Dear Marta,

Under positive control-gate bias an n-type floating gate is depleted at its tunnel-oxide face. In the deep-depletion approximation, with the premises listed next, it keeps an undepleted layer if and only if

$$N_D\,t_{FG}>\frac{\varepsilon_{ox}E_{ox}}{q}. \tag{1}$$

Here $N_D$ is the donor density, $t_{FG}$ the gate thickness, $\varepsilon_{ox}$ the absolute permittivity of the tunnel oxide, $E_{ox}$ the field in that oxide and $q>0$ the elementary charge. The product $N_D t_{FG}$ is the donor dose. Placing the depletion at the other face, the interpoly face, gives a different dose as soon as the gate carries net charge.

## Model and signs

The cell is planar and one-dimensional, with equal areas at both gate faces. The coordinate $x$ runs from the interpoly face at $x=0$ to the tunnel face at $x=t_{FG}$. Displacement $D$ and field count as positive when they point from the control gate towards the substrate.

Next to the floating gate the displacement is $D_{ip}$ in the interpoly dielectric and $D_{tun}=\varepsilon_{ox}E_{ox}$ in the tunnel oxide. Neither the dielectrics nor their interfaces hold fixed charge. Let $q\,p_s$ be the net charge of the floating gate per area, so that $p_s>0$ counts missing electrons and $p_s<0$ surplus ones. Gauss's law across the gate gives

$$D_{tun}-D_{ip}=q\,p_s. \tag{2}$$

I treat positive bias with $D_{tun}>0$ and $D_{ip}\ge 0$.

The deep-depletion approximation enters through four premises:

- The donors are uniform and fully ionised.
- A depleted layer contains no electrons and has a sharp edge.
- The gate contains no holes.
- Electrons accumulated at a face form a sheet of zero thickness.

An undepleted layer is a slice of nonzero thickness in which the electron density equals $N_D$ and the field is zero.

The setting is a NOR cell during read, with a uniform tunnel-oxide field of 2 MV/cm. The model cell has an assumed relative oxide permittivity of 3.9. It is erased, with an assumed net charge of $p_s=$ 2.5 × 10¹² cm$^{-2}$ missing electrons. The floating gate is 10 nm thick. Equation (2) then gives $D_{ip}/q=$ 1.81 × 10¹² cm$^{-2}$, which is positive as required.

## Wrong attempt: do not use

**Everything in this section follows from a misplaced depletion layer, and its result is wrong.**

The control gate is positive and faces the interpoly side of the floating gate. So it depletes that side, over a layer $0<x<W'$. The ionised donors there terminate the interpoly displacement:

$$q N_D W' = D_{ip}. \tag{W1}$$

An undepleted layer remains if $W'<t_{FG}$. With equation (2) this becomes

$$N_D\,t_{FG}>\frac{D_{ip}}{q}=\frac{\varepsilon_{ox}E_{ox}}{q}-p_s. \tag{W2}$$

For the read setting the minimum dose would be 1.81 × 10¹² cm$^{-2}$.

**End of the wrong attempt.**

## The symptom

Compare the dose from (W2) with the charge that the gate is supposed to hold. The erased gate lacks 2.5 × 10¹² electrons per cm$^2$ relative to neutrality. Its positive charge can come from ionised donors alone, because the model contains no holes. Removing every electron from the film leaves a charge $qN_Dt_{FG}$ per area, and therefore any possible film satisfies

$$N_D\,t_{FG}\ge p_s. \tag{3}$$

The wrong minimum dose is smaller than $p_s$. A film just above it would supposedly retain a neutral layer full of electrons, although even the removal of all its electrons could not produce the stated charge.

The contradiction appears whenever $\varepsilon_{ox}E_{ox}/q<2p_s$, for then the right side of (W2) lies below $p_s$. For a neutral gate, $p_s=0$, the two displacements are equal and (W2) has the same right side as (1). Comparing the minimum doses for a neutral gate therefore cannot reveal the slip.

## The faulty line

The fault is the location of the depletion, and (W1) is the line in which it becomes an equation. Apply Gauss's law to the slice from the interpoly dielectric down to the supposed neutral layer. The displacement is $D_{ip}$ at the top and zero at the bottom, so the charge per area in the slice is

$$0-D_{ip}=-D_{ip}.$$

For $D_{ip}>0$ this charge is negative, whereas a layer of bare donors is positive. Equation (W1) matches the magnitudes and loses the sign.

The force on an electron tells the same story. The field points towards the substrate, so the force $-qE$ points towards the control gate. Electrons gather at the interpoly face and leave the tunnel face. The correct replacement for (W1) is an accumulation sheet with

$$n_a=\frac{D_{ip}}{q} \tag{4}$$

electrons per area at $x=0$.

## The mended derivation

**Necessity.** Suppose that an undepleted layer exists. The displacement is zero inside it and equals $D_{tun}$ in the tunnel oxide. The part of the gate between that layer and the oxide must therefore hold the charge $D_{tun}$ per area. Its charge density cannot exceed $qN_D$, because there are no holes, and its thickness is less than $t_{FG}$, because the undepleted layer occupies some of the film. Hence

$$D_{tun}<qN_D\,t_{FG},$$

which is condition (1).

**Sufficiency.** Now let (1) hold, and put a depleted layer of width $W$ at the tunnel face. Within $t_{FG}-W<x<t_{FG}$ Gauss's law reads

$$\frac{dD}{dx}=qN_D .$$

The displacement vanishes at the inner edge, so

$$D(x)=qN_D\,(x-t_{FG}+W).$$

At the tunnel face it must equal $\varepsilon_{ox}E_{ox}$, which fixes

$$W=\frac{\varepsilon_{ox}E_{ox}}{qN_D}. \tag{5}$$

Condition (1) makes $W<t_{FG}$. The remaining slice, of thickness $t_{FG}-W$, is neutral and field-free, and the sheet (4) closes the gate at the interpoly face. The total charge per area is

$$qN_DW-qn_a=D_{tun}-D_{ip}=q\,p_s,$$

as equation (2) demands.

The potential drop across the depleted layer follows by one more integration. With $\varepsilon_s$ the absolute permittivity of the gate semiconductor,

$$\phi=\frac{1}{\varepsilon_s}\int_{t_{FG}-W}^{t_{FG}}D\,dx=\frac{(\varepsilon_{ox}E_{ox})^2}{2\varepsilon_s qN_D}. \tag{6}$$

The tunnel face lies at the lower potential. An electron there has the higher energy, in agreement with its depletion.

## A check by energy

The width can also be found without assuming a field-free interior. Take trial states in which the donors are bare over a width $w$ at the tunnel face, and the displaced electrons sit at the interpoly face. Hold $D_{ip}$ and $D_{tun}$ fixed, so that the field energy in the two dielectrics stays constant.

Let $s$ be the distance from the tunnel face. The displacement is $D_{tun}-qN_Ds$ within the bare layer and $D_{tun}-qN_Dw$ in the rest of the film. The field energy of the gate per area is

$$U(w)=\frac{1}{2\varepsilon_s}\left[(t_{FG}-w)(D_{tun}-qN_Dw)^2+\int_0^w(D_{tun}-qN_Ds)^2ds\right].$$

Differentiation gives

$$\frac{dU}{dw}=-\frac{qN_D}{\varepsilon_s}(t_{FG}-w)(D_{tun}-qN_Dw). \tag{7}$$

If (1) holds, the energy falls until $w=D_{tun}/(qN_D)$ and rises beyond it. The minimum reproduces the width (5). If (1) fails, the energy falls all the way to $w=t_{FG}$, and no undepleted layer survives.

The electron sheet in a trial state has density $N_Dw-p_s$. At $w=t_{FG}$ this is $N_Dt_{FG}-p_s$, which can be positive. Loss of the undepleted layer therefore need not mean loss of every electron. For an erased gate with $0<q\,p_s<D_{tun}$, three ranges result:

| Donor dose | State of the gate |
|---|---|
| $N_Dt_{FG}<p_s$ | the stated positive charge cannot be held |
| $p_s\le N_Dt_{FG}\le\varepsilon_{ox}E_{ox}/q$ | no undepleted layer; any remaining electrons form a sheet at the interpoly face |
| $N_Dt_{FG}>\varepsilon_{ox}E_{ox}/q$ | an undepleted layer remains |

## Size of the error during read

The donor densities below are the doses divided by the thickness of 10 nm.

| Quantity | Wrong, from (W2) | Right, from (1) |
|---|---|---|
| Minimum dose in cm$^{-2}$ | 1.81 × 10¹² | 4.31 × 10¹² |
| Minimum donor density in cm$^{-3}$ | 1.81 × 10¹⁸ | 4.31 × 10¹⁸ |

The wrong dose is too small by $p_s$, which is 58.0 % of the right one. At the wrong minimum density, equation (5) would call for a depleted width of 23.8 nm, more than the whole film provides. By the first row of the preceding table, that film cannot even hold the stated erased charge.

The donor dose $N_Dt_{FG}$ is plotted against the net charge $p_s$ of the gate, with the tunnel-oxide field held at 2 MV/cm and the relative oxide permittivity at 3.9. The minimum from (1) stays constant, while the one from (W2) starts at the same value for a neutral gate and drops below the bound (3) once $p_s$ exceeds 2.16 × 10¹² cm$^{-2}$. The model cell lies beyond that crossing.

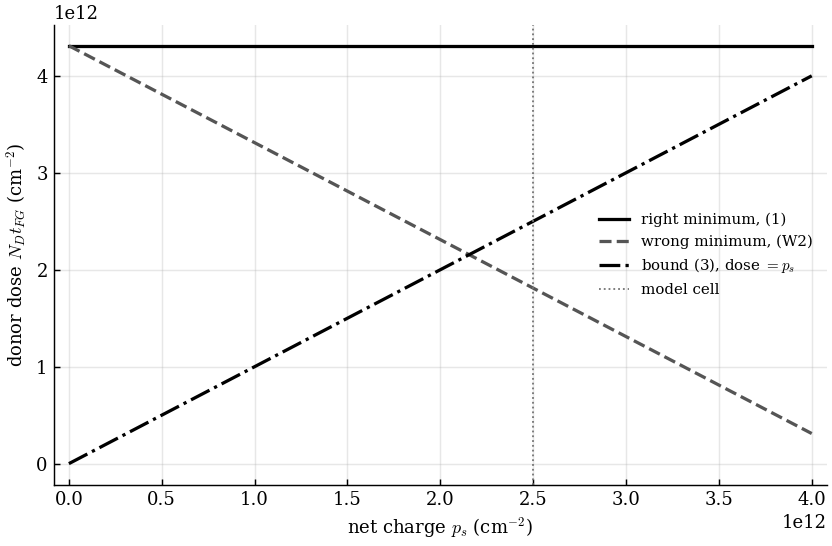

For a programmed gate with surplus electrons, $p_s<0$, the error changes sign. At the same tunnel-oxide field, (W2) then demands too many donors, by $|p_s|$ per area.

Now take a film of the same thickness with $N_D=$ 10¹⁹ cm$^{-3}$ and an assumed relative semiconductor permittivity of 11.7. During read its depleted layer is 4.31 nm wide, an undepleted layer of 5.69 nm remains, and the potential drop (6) is 0.144 V.

Solving (1) for the field shows how far this film can go. It keeps an undepleted layer as long as

$$E_{ox}<\frac{qN_Dt_{FG}}{\varepsilon_{ox}},$$

which is 4.64 MV/cm. With the same stored charge, (W2) would put the limit at 5.80 MV/cm, too high by $q\,p_s/\varepsilon_{ox}=$ 1.16 MV/cm. Since the required dose grows in proportion to $E_{ox}$, the largest tunnel-oxide field at which an undepleted layer is to remain sets the lower bound on the donor dose.

Yours,
Jonas